**Student:** You claim that an einzel lens focuses whichever sign the centre electrode has. A radial field that reverses with the voltage should turn focusing into defocusing.

**Lecturer:** Let us derive the power and see where the sign goes. The premises are these.

- The field is electrostatic, axisymmetric and free of space charge, and there is no magnetic field.
- Ions of charge $q>0$ and mass $m$ are non-relativistic, start from rest at potential $V_s$, and move in planes containing the axis.
- We keep terms of first order in the radius $r$ and the slope $r'$, where a prime means $d/dz$.
- With $V(z)$ the potential on the axis, $U(z)=V_s-V(z)$ is positive everywhere. The axial kinetic energy is then $qU$.
- Both sides have the same potential: $U\to U_0$ and $zU'\to0$ as $z\to\pm\infty$. Also, $|z|(U'/U)^2$ is integrable, and $U$ is not constant on any half-line.

A parallel ray entering at height $r_0$ leaves with slope $-r_0/f$. That defines $f$, and $f>0$ means focusing.

## The ray equation

**Student:** You know the potential on the axis. The ion is off the axis.

**Lecturer:** Laplace's equation supplies the rest. Put $\phi=V(z)+c(z)r^2+\dots$ into

$$\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial\phi}{\partial r}\right)+\frac{\partial^2\phi}{\partial z^2}=0 .$$

The terms of order $r^0$ give $4c+V''=0$. Since $V''=-U''$, the radial field is

$$E_r=-\frac{\partial\phi}{\partial r}=\frac{rV''}{2}=-\frac{rU''}{2}.$$

To first order the axial speed is $v=\sqrt{2qU/m}$, and time derivatives become $v\,d/dz$. Hence

$$\ddot r=v\,(v r')'=\frac{2qU}{m}r''+\frac{qU'}{m}r'.$$

Newton's law $m\ddot r=qE_r$, divided by $2qU$, becomes

$$r''+\frac{U'}{2U}r'+\frac{U''}{4U}r=0. \tag{1}$$

Both $m$ and $q$ have cancelled. Ions of different mass that share $U(z)$ and the same entry ray follow the same path, so at this order the lens does not separate a contaminant from the beam by mass.

## A tempting shortcut

**Student:** Then I can finish. Multiply (1) by $\sqrt U$ to get $(\sqrt U\,r')'=-U''r/(4\sqrt U)$. The lens is thin, so I hold $r=r_0$ and integrate by parts:

$$\frac1f=\frac{1}{4\sqrt{U_0}}\int_{-\infty}^{\infty}\frac{U''}{\sqrt U}\,dz=\frac{1}{8\sqrt{U_0}}\int_{-\infty}^{\infty}\frac{U'^2}{U^{3/2}}\,dz .$$

For a small disturbance $U=U_0(1+\eta)$ this is $\frac18\int\eta'^2dz$ to second order in $\eta$.

**Lecturer:** Your answer is of second order in $\eta$, but $r$ changes inside the lens at first order. That change multiplies $U''$, also of first order, and so contributes at the order you kept. We need a variable without this first-order change. Set

$$r=U^{-1/4}R .$$

Differentiating twice gives

$$r'=U^{-1/4}\left[R'-\frac{U'}{4U}R\right],$$

$$r''=U^{-1/4}\left[R''-\frac{U'}{2U}R'-\frac{U''}{4U}R+\frac5{16}\left(\frac{U'}{U}\right)^2R\right].$$

In (1) the terms in $R'$ cancel, and so do those in $U''$. The remaining coefficient is $\frac5{16}-\frac18=\frac3{16}$:

$$R''=-P R,\qquad P(z)=\frac3{16}\left(\frac{U'}{U}\right)^2\ge0. \tag{2}$$

**Student:** And my missing piece?

**Lecturer:** With $R$ constant, $r=r_0(U_0/U)^{1/4}\approx r_0(1-\eta/4)$. The extra term in your integral is $-\frac1{16}\int\eta\eta''dz=+\frac1{16}\int\eta'^2dz$. Added to your $\frac18$, it makes $\frac3{16}$.

## The focal power

**Lecturer:** For a parallel incoming ray, $R\to R_0=U_0^{1/4}r_0$ and $R'\to0$ on the left. On the right $R$ grows at most linearly, so $zU'\to0$ removes the term $U'R/(4U)$ from $r'$. The factors $U_0^{-1/4}$ at entrance and exit are equal, and integrating (2) gives

$$\frac1f=-\frac{R'(\infty)}{R_0}=\int_{-\infty}^{\infty}P\,u\,dz,\qquad u=\frac R{R_0}. \tag{3}$$

The thin-lens step sets $u=1$:

$$\boxed{\frac1f\approx K=\frac3{16}\int_{-\infty}^{\infty}\left(\frac{U'}{U}\right)^2dz} \tag{4}$$

The integrand is a square, so $K>0$ for either polarity. Your reversing field is still there: $U''$ changes sign with the voltage. But it also changes sign along the axis, and what survives the integration is quadratic.

**Student:** You accused me of freezing a variable that moves. Now you freeze $R$.

**Lecturer:** So we bound the error. Define

$$w(z)=\int_{-\infty}^{z}(z-s)P(s)\,ds,\qquad \delta=\frac1K\int_{-\infty}^{\infty}P\,w\,dz .$$

I claim that $\delta<1$ implies

$$K(1-\delta)\le\frac1f\le K. \tag{5}$$

Far to the left $u$ is close to 1 and positive, so $u'=-\int_{-\infty}^zPu\,ds<0$ and $u<1$. As long as $u\le1$ up to $z$, we have $u''=-Pu\ge-P$. Two integrations give $u\ge1-w$, and therefore

$$-u'(z)\ge\int_{-\infty}^{z}P(1-w)\,ds .$$

**Student:** The right side could turn negative once $w$ exceeds 1.

**Lecturer:** It cannot. Since $w$ never decreases, the right side first rises from zero and then falls towards its limit $K(1-\delta)>0$. It is therefore positive at every $z$. So $u$ keeps falling and cannot return to 1. Thus $1-w\le u\le1$ everywhere, and inserting this in (3) proves (5). The true paraxial power is positive too whenever $\delta<1$.

To evaluate $\delta$, let $F(z)=\int_{-\infty}^zP\,ds$. In the double integral of $(z-s)P(s)P(z)$ over $s<z$, the $z$ part is $\int zPF\,dz$ and the $s$ part is $\int zP(K-F)\,dz$ after renaming. Hence

$$K\delta=\int_{-\infty}^{\infty}zP\,(2F-K)\,dz. \tag{6}$$

## A decelerating lens for B⁺

**Student:** Give me a focal length for 30 keV B⁺.

**Lecturer:** We need an axial profile. Take the model

$$\frac{U}{U_0}=\frac{x^2+b^2}{x^2+1},\qquad x=\frac za,\qquad b^2=\frac{U(0)}{U_0},$$

which meets the conditions on $U$. Here $b<1$ decelerates and $b>1$ accelerates the ion at the centre. Then

$$\left(\frac1U\frac{dU}{dx}\right)^2=\frac{4x^2}{(x^2+b^2)^2}+\frac{4x^2}{(x^2+1)^2}-\frac{8x^2}{(x^2+b^2)(x^2+1)} .$$

An antiderivative that vanishes at $x=0$ is

$$G(x)=-\frac{2x}{x^2+b^2}+\frac2b\arctan\frac xb-\frac{2x}{x^2+1}+2\arctan x-\frac{8\left(\arctan x-b\arctan\frac xb\right)}{1-b^2}.$$

Its limit for $x\to\infty$ is

$$G_\infty=\frac\pi b+\pi-\frac{4\pi}{1+b}=\frac{\pi(1-b)^2}{b(1+b)} .$$

$G$ is odd, so the full integral is $2G_\infty$, and (4) becomes

$$K=\frac{3\pi}{8a}\,\frac{(1-b)^2}{b(1+b)} .$$

For the error, $2F-K=3G/(8a)$ and $K=3G_\infty/(8a)$ turn (6) into

$$\delta=\frac1{G_\infty}\int_{-\infty}^{\infty}x\,p\,G\,dx,\qquad p=a^2P=\frac3{16}\left(\frac1U\frac{dU}{dx}\right)^2 .$$

The ion is singly charged, so $U_0=$ 30 kV. Let the centre electrode raise the axial potential by an assumed 10 kV, and assume a length scale $a=$ 20 mm. Then:

| Quantity | Value |
|---|---|
| $U(0)$ | 20 kV |
| $b$ | 0.816 |
| $1/K$ | 748 mm |
| $\delta$ | 0.0135 |

By (5), the paraxial focal length of this model lies between 748 mm and 758 mm.

**Student:** And if I reverse the centre voltage?

**Lecturer:** An axial potential change of the same size and opposite sign gives $b=$ 1.15 and $1/K=$ 1760 mm. The lens still focuses, but more weakly, because the ions are faster inside it. The boron mass entered neither result.

The power is positive on both sides of zero and rises more steeply on the right, where the centre electrode decelerates the ions. The curve is the thin-lens power $K$ of this model against the change of axial potential at the centre, with $U_0=$ 30 kV and $a=$ 20 mm held fixed.

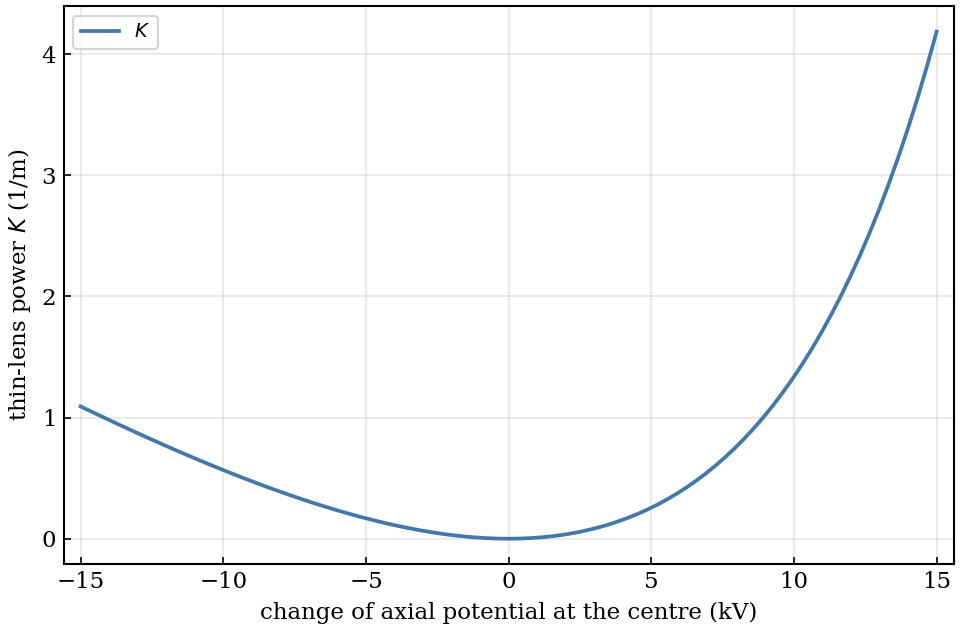

